# Response of growth-induced step bunching to the miscut angle

## Statement

A train of parallel steps grows at a deposition rate $F$ (monolayers per unit time). Each step takes the fraction $p_u$ of the material landing on its upper terrace and the fraction $p_l=1-p_u$ of that landing on its lower terrace. The feeding bias is $b=p_u-p_l>0$. Let $\Gamma$ be the relaxation rate due to step repulsion and $k$ the phase advance of a disturbance from one step to the next, with $0<k\le\pi$. The disturbance amplitude grows at the rate

$$s(k)=bF(1-\cos k)-4\Gamma(1-\cos k)^2 .$$

With the ratio $\rho=bF/(4\Gamma)$, the fastest mode $k^*$ obeys

$$1-\cos k^*=\frac{\rho}{2}\quad\text{if } \rho<4,\qquad k^*=\pi\quad\text{if } \rho\ge 4 .$$

The second case is step pairing. The wavelength contains $N=2\pi/k^*$ steps and has the length $\Lambda=Nl$, where $l$ is the mean terrace width.

## Question

A model vicinal (001) surface of a III-V semiconductor grows at 873.15 K with a miscut of 0.2°. The miscut is changed to 0.1°, 0.15° or 0.3°, while temperature, deposition rate and attachment coefficients stay fixed. How do the number of steps per wavelength, the length $\Lambda$ and the growth rate of the fastest mode respond?

The model has these assumed parameters: step height $h=$ 0.3 nm, $b=$ 0.1, $F=$ 1 s⁻¹, and $\Gamma_0=$ 0.025 s⁻¹ at the initial miscut. The repulsion energy per unit step length between neighbours is $U(w)=A/w^2$ at separation $w$, with $A$ independent of the miscut.

## Prediction by reasoning

**Steeper miscut.** The terraces become narrower and the repulsion stiffer. As proved below, $\Gamma\propto l^{-4}$, whereas $bF$ does not change. The ratio $\rho$ falls, so $k^*$ falls and each wavelength contains more steps. The growth rate falls too, because a larger $\Gamma$ lowers $s(k)$ at every $k$.

**Shallower miscut.** The repulsion weakens, so the wavelength contains fewer steps and its amplitude grows faster. The number of steps stops falling at two, where pairing begins.

**Length of the wavelength.** Two influences compete in $\Lambda=Nl$: a steeper miscut raises $N$ and lowers $l$. Before pairing, the change in $N$ wins, and $\Lambda$ increases with miscut. Within the pairing regime $N=2$ is fixed, and $\Lambda=2l$ decreases with miscut. The shortest wavelength therefore lies at the onset of pairing.

## Proof

### Feeding and relaxation

Let $x$ point downhill and let step $n$ stand at $x_n$. Its lower terrace has width $w_n=x_{n+1}-x_n$, its upper terrace $w_{n-1}$. The premises are straight steps, no desorption or nucleation on terraces, and diffusion fast enough to make the adatom density $c$ uniform on each terrace. The density is quasi-stationary, and adatoms swept up by the moving steps are left out of the balance.

Let $\kappa_u$ and $\kappa_l$ be the coefficients for attachment to a step from its upper and lower terrace. With $R$ the number of growth units deposited per area and time, the balance on terrace $n$ is

$$Rw_n=\kappa_l(c-c_n)+\kappa_u(c-c_{n+1}),$$

where $c_n$ is the density in equilibrium with step $n$. Solving for $c$ gives the supply to step $n$ from its lower terrace:

$$\kappa_l(c-c_n)=p_lRw_n+\kappa(c_{n+1}-c_n),$$

$$p_l=\frac{\kappa_l}{\kappa_u+\kappa_l},\qquad \kappa=\frac{\kappa_u\kappa_l}{\kappa_u+\kappa_l}.$$

The upper terrace likewise supplies $p_uRw_{n-1}+\kappa(c_{n-1}-c_n)$. If a growth unit covers the area $\Omega$, then $F=\Omega R$ and

$$\dot x_n=F(p_uw_{n-1}+p_lw_n)+\Omega\kappa(c_{n+1}-2c_n+c_{n-1}).$$

The bias $b=(\kappa_u-\kappa_l)/(\kappa_u+\kappa_l)$ is thus independent of terrace width.

### Repulsion

Write $x_n=nl+Flt+u_n$ with small $u_n$. The repulsion exerts on step $n$ the force per unit length

$$f_n=U''(l)(u_{n+1}-2u_n+u_{n-1}),\qquad U''(l)=\frac{6A}{l^4}.$$

Adding one growth unit changes the interaction energy by $\mu_n=-\Omega f_n$. To first order, $c_n=c_{eq}(1+\mu_n/k_BT)$, where $c_{eq}$ is the equilibrium density for the uniform train. Inserting this gives

$$\dot u_n=F[p_u(u_n-u_{n-1})+p_l(u_{n+1}-u_n)]$$
$$\qquad-\Gamma(u_{n+2}-4u_{n+1}+6u_n-4u_{n-1}+u_{n-2}),$$

$$\Gamma=\frac{6A\Omega^2\kappa c_{eq}}{k_BT\,l^4}.$$

At fixed temperature, $l=h/\tan\theta$ therefore yields

$$\Gamma(\theta)=\Gamma_0\left(\frac{\tan\theta}{\tan\theta_0}\right)^4,$$

where $\theta_0$ is the initial miscut.

### Fastest mode

For $u_n\propto e^{ikn+\sigma t}$, the real part of $\sigma$ is the stated $s(k)$. With $q=1-\cos k$ it becomes $bFq-4\Gamma q^2$ on $0<q\le2$. This parabola peaks at $q=\rho/2$. If that point lies at or beyond $q=2$, the function rises up to the end of the interval, and $k=\pi$ is fastest. The largest growth rate is

$$s^*=\frac{bF\rho}{4}\quad(\rho<4),\qquad s^*=2bF\left(1-\frac{2}{\rho}\right)\quad(\rho\ge4).$$

### Sign of the length response

Before pairing, $q^*=1-\cos k^*\propto l^4$. Differentiation gives

$$\frac{d\ln\Lambda}{d\ln l}=1-\frac{4\tan(k^*/2)}{k^*}<-1,$$

because $\tan(k^*/2)>k^*/2$ for $0<k^*<\pi$. Thus $\Lambda$ shrinks as terraces widen, until pairing starts at

$$\tan\theta_c=\tan\theta_0\left(\frac{\rho_0}{4}\right)^{1/4},\qquad \rho_0=\frac{bF}{4\Gamma_0}.$$

For still wider terraces $\Lambda=2l$ grows. This proves that $\theta_c$ gives the minimum of $\Lambda$.

## Calculation

For each miscut, $l=h/\tan\theta$ and the scaling law for $\Gamma$ give the ratio $\rho$. Before pairing, $k^*=\arccos(1-\rho/2)$; in the pairing regime, $k^*=\pi$.

The maximum of $s(k)$ moves to larger $k$ and grows higher as the miscut falls from 0.2° to 0.15°, and at 0.1° it lies at the end of the interval, $k=\pi$, where steps pair. The curves show the growth rate against the phase advance for these three miscuts, with $b=$ 0.1, $F=$ 1 s⁻¹ and $\Gamma_0=$ 0.025 s⁻¹ held fixed.

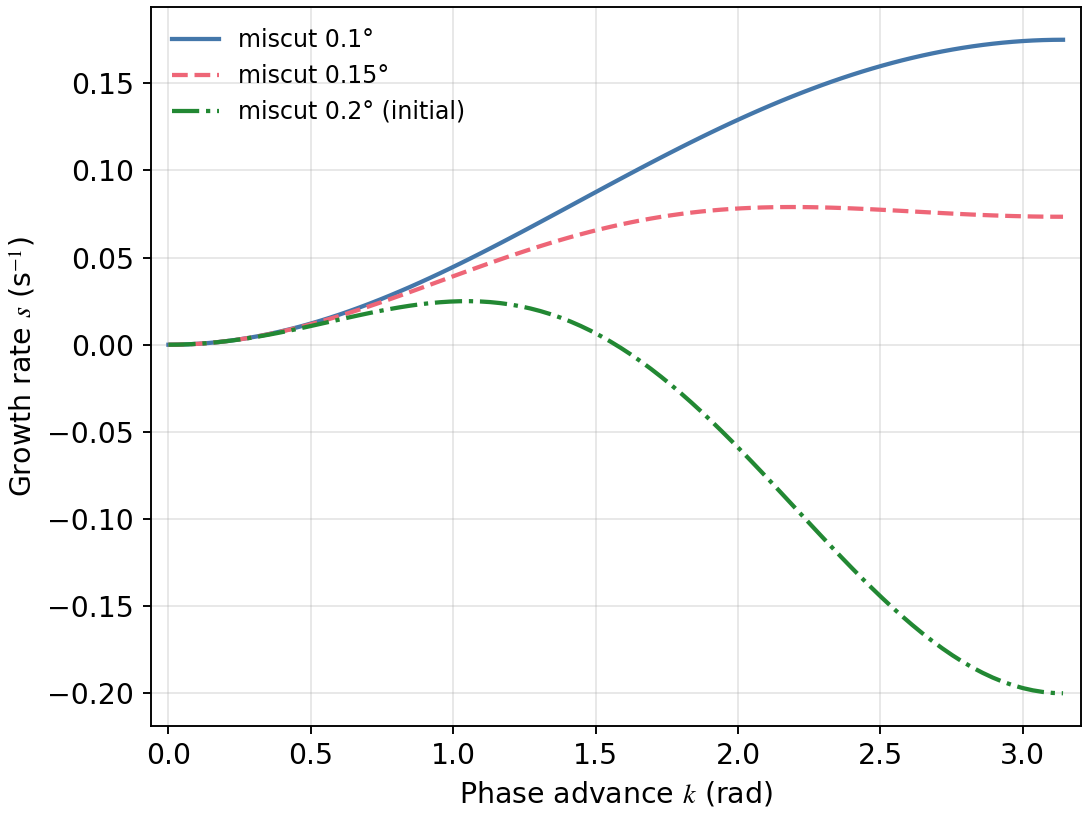

| Miscut (°) | $l$ (nm) | $\Gamma$ (s⁻¹) | $\rho$ | $N$ | $\Lambda$ (nm) | $s^*$ (s⁻¹) |
|---|---|---|---|---|---|---|
| 0.1 | 172 | 0.00156 | 16.0 | 2 | 344 | 0.175 |
| 0.15 | 115 | 0.00791 | 3.16 | 2.87 | 329 | 0.0790 |
| 0.2 (initial) | 85.9 | 0.025 | 1 | 6 | 516 | 0.0250 |
| 0.3 | 57.3 | 0.127 | 0.198 | 14.0 | 803 | 0.00494 |

Relative to the initial miscut, the responses are:

- **To 0.3°:** $\Lambda$ changes by 55.8 %, and $s^*$ is multiplied by 0.198. More steps join each wavelength, and the instability slows.
- **To 0.15°:** $\Lambda$ changes by −36.2 %, and $s^*$ is multiplied by 3.16. The fastest mode has not yet reached pairing.
- **To 0.1°:** $\Lambda$ changes by −33.3 %, and $s^*$ is multiplied by 7.00. The steps pair.

Pairing begins at $\theta_c=$ 0.141°, where $\Lambda$ has its minimum of 243 nm. The two shallower miscuts lie on opposite sides of this angle. Going from 0.15° to 0.1° lengthens $\Lambda$ from 329 nm to 344 nm, although the number of steps per wavelength falls.